Appendix A. Response of the wetting threshold of a salt-loaded pore

A.1 Model and threshold

A residue of FeCl₃ lies in pores of radius r = 5 nm in the corrosion product on a steel wall. At what relative humidity does a pore take up liquid, and how does this threshold move when one condition is changed? The residue is represented by a model salt that is non-volatile, dissolves without further reaction and crystallises without water. Its parameters are assumed, and the results are those of the model.

The pore is a rigid cylinder closed at one end. The liquid is a continuum bounded by one spherical meniscus, with surface tension γ and contact angle θ measured through the liquid. The crystal is immersed and bears the pressure of the liquid. Gravity, adsorbed films, liquid in corners and the interfacial energy of the crystal are left out. The partial molar volumes V_w of water and V_s of salt, the molar volume V_c of the crystal, γ and θ are independent of pressure and composition. By the Young–Laplace law, the liquid pressure lies below the gas pressure by the suction

P = 2γ cos θ / r.  (A1)

The vapour is ideal. The relative humidity RH, written as a fraction, is the water partial pressure divided by its value p_sat over flat pure water at the wall temperature T. Let the solution contain N moles of water per mole of salt, and let a_w(N) be its water activity at the gas pressure. Suction lowers the chemical potential of the water by V_w P, so equilibrium with the vapour requires

RT ln RH = RT ln a_w(N) − V_w P,  (A2)

where R is the gas constant. Saturation requires μ_s(N) − V_s P = μ_c − V_c P, with the chemical potentials μ_s of dissolved salt and μ_c of the crystal taken at the gas pressure. If N₀ denotes saturation under a flat surface, then μ_s(N₀) = μ_c and

μ_s(N) − μ_s(N₀) = ΔV P,  ΔV = V_s − V_c.  (A3)

Equations (A1) and (A2) give the threshold

RH_c = a_w exp(−κ),  κ = 2γV_w cos θ / (rRT),  (A4)

with a_w evaluated at the composition fixed by (A3). For ΔV = 0 this composition is N₀, and a_w equals the bulk deliquescence humidity a₀ = a_w(N₀).

Transfer of water from the vapour to the saturated pore solution changes the Gibbs energy by RT ln(RH_c/RH) per mole. Below RH_c the pore therefore dries. Above RH_c it takes up water at saturation until it is full or the crystal is used up.

A.2 Reference case

Take T = 300 K and assume a₀ = 0.45, γ = 0.080 J/m², θ = 30°, V_w = 18 cm³/mol and ΔV = 0, with enough salt to keep a full pore saturated. Then P = 27.7 MPa, κ = 0.200 and RH_c = 0.368.

In the window RH_c < RH < a₀ the pore holds solution while bulk salt stays dry. If corrosion requires a liquid electrolyte, that requirement is thus met below the bulk deliquescence humidity. At an ambient RH = 0.40, which lies in this window, pores are wet up to the radius 2γV_w cos θ/[RT ln(a₀/RH)] = 8.49 nm.

Differentiating (A4), with θ in radians, gives

d ln RH_c = d ln a_w + κ (dr/r + dT/T + tan θ dθ − dγ/γ − dV_w/V_w).  (A5)

A relative change of activity enters with weight one, and relative changes of r, T, γ and V_w enter with weight κ. Each change below starts from the reference case, and percentage shifts of the threshold are relative to its reference value.

A.3 Responses

(a) The radius is halved. A more strongly curved meniscus exerts more suction, so the threshold must fall. Because P doubles, the factor exp(−κ) acts twice.

Calculation gives RH_c = a₀ exp(−2κ) = 0.302 at r = 2.50 nm, a fall of 18.1%.

(b) The wall becomes less wettable. Suppose that seasoning raises θ to an assumed 70°. The suction scales with cos θ, so the fraction 0.395 of the lowering of ln RH_c survives, and the threshold must rise towards a₀.

Equation (A4) gives RH_c = 0.416, a rise of 12.9%, and the pore now dries at RH = 0.40. At θ = π/2 the window closes. Beyond that angle κ is negative: for an assumed 110°, a meniscus spanning the pore needs RH = 0.487, which exceeds a₀.

The plot below shows RH_c from (A4) against the pore radius for these three contact angles, with T, a₀, γ and V_w at their reference values and ΔV = 0. As the pore widens, the threshold approaches a₀, from below for θ < π/2 and from above for θ > π/2. A pore is wet where its curve lies below the ambient RH = 0.40: up to r = 8.49 nm at θ = 30°, only up to 3.35 nm at 70°, and at no radius at 110°.

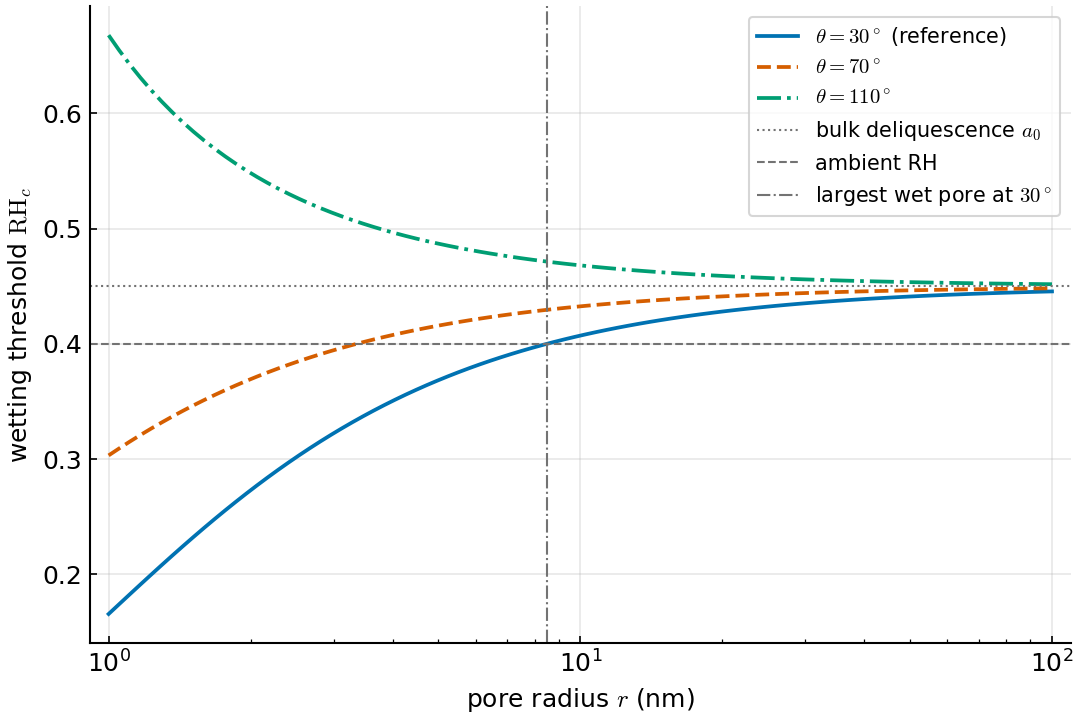

(c) The surface tension increases. Let γ rise to an assumed 0.088 J/m² at fixed θ. The suction grows in proportion, so the threshold must fall. To first order, (A5) predicts a fall of κ δγ/γ = 2.00%.

Equation (A4) gives RH_c = 0.361, a fall of 1.98%.

(d) The residue becomes more hygroscopic. Let a₀ fall to an assumed 0.30. The activity does not appear in κ, so the threshold and the window width a₀[1 − exp(−κ)] must both shrink in proportion to a₀.

The threshold becomes 0.246, a fall of 33.3%. The width goes from 0.0816 to 0.0544.

(e) The salt contracts on dissolving. Assume ΔV = −10 cm³/mol and N₀ = 5. Suction favours the state of larger volume, here the crystal. The saturated solution becomes more dilute, so its water activity and the threshold must rise. The Gibbs–Duhem relation at fixed temperature and pressure reads dμ_s = −NRT d ln a_w. Combined with (A3), it gives RT d ln a_w = −ΔV dP/N. To first order in P,

ln(RH_c/a₀) = −(V_w + ΔV/N₀) P/(RT),  (A6)

which predicts a rise of −ΔV P/(N₀RT) = 2.22%.

A calculation at finite P needs an activity law. Assume ln a_w = −b/N, with b = −N₀ ln a₀ = 3.99. Integration of the Gibbs–Duhem relation gives μ_s(N) − μ_s(N₀) = −bRT ln(N/N₀), and (A3) becomes

N = N₀ exp[−ΔV P/(bRT)].  (A7)

Hence N = 5.14, a_w = 0.460 and RH_c = 0.377, a rise of 2.22%. The threshold remains below a₀.

(f) The pore holds less salt. Return to ΔV = 0, keep N₀ and the activity law of (e), and let the salt still suffice to form a plug of solution that spans the pore. The amount of salt does not enter (A4), so the onset of wetting does not move. Once the crystal is gone, however, further uptake dilutes the solution, and complete filling must need a higher humidity.

If the full pore has the composition N_f > N₀, (A2) gives the filling humidity

RH_f = exp(−b/N_f − κ).  (A8)

For an assumed N_f = 10, RH_f = 0.549. This exceeds a₀, although wetting still begins at 0.368. For κ < −ln a₀, as here, filling is complete below a₀ if N_f < b/(−ln a₀ − κ) = 6.67.

(g) The wall is warmed. Raise its temperature from T to T′ = 320 K at fixed water partial pressure, with a₀, γ, θ and V_w assumed independent of temperature. Two effects favour drying. The exponent κ varies as 1/T, so the threshold rises, to first order by κ(T′ − T)/T = 1.33%. The pressure p_sat also rises, so the humidity at the wall falls.

With an assumed constant enthalpy of evaporation L = 44 kJ/mol, the Clausius–Clapeyron equation gives ln(RH′/RH) = −(L/R)(1/T − 1/T′), where primes mark values at T′. Equation (A4) gives ln(RH_c′/RH_c) = κT(1/T − 1/T′), with κ at its reference value. Subtraction yields

ln(RH′/RH_c′) = ln(RH/RH_c) − (L/R + κT)(1/T − 1/T′).  (A9)

The threshold rises by 1.26% to 0.373, while the humidity at the wall falls from 0.40 to 0.133. On the logarithmic scale the second effect is larger by the factor L/(κRT) = 88. The pore dries once the left side of (A9) passes through zero, at the temperature T_d given by

1/T_d = 1/T − ln(RH/RH_c)/(L/R + κT).  (A10)

For the model pore, initially wet at RH = 0.40, this requires a warming of T_d − T = 1.4 K.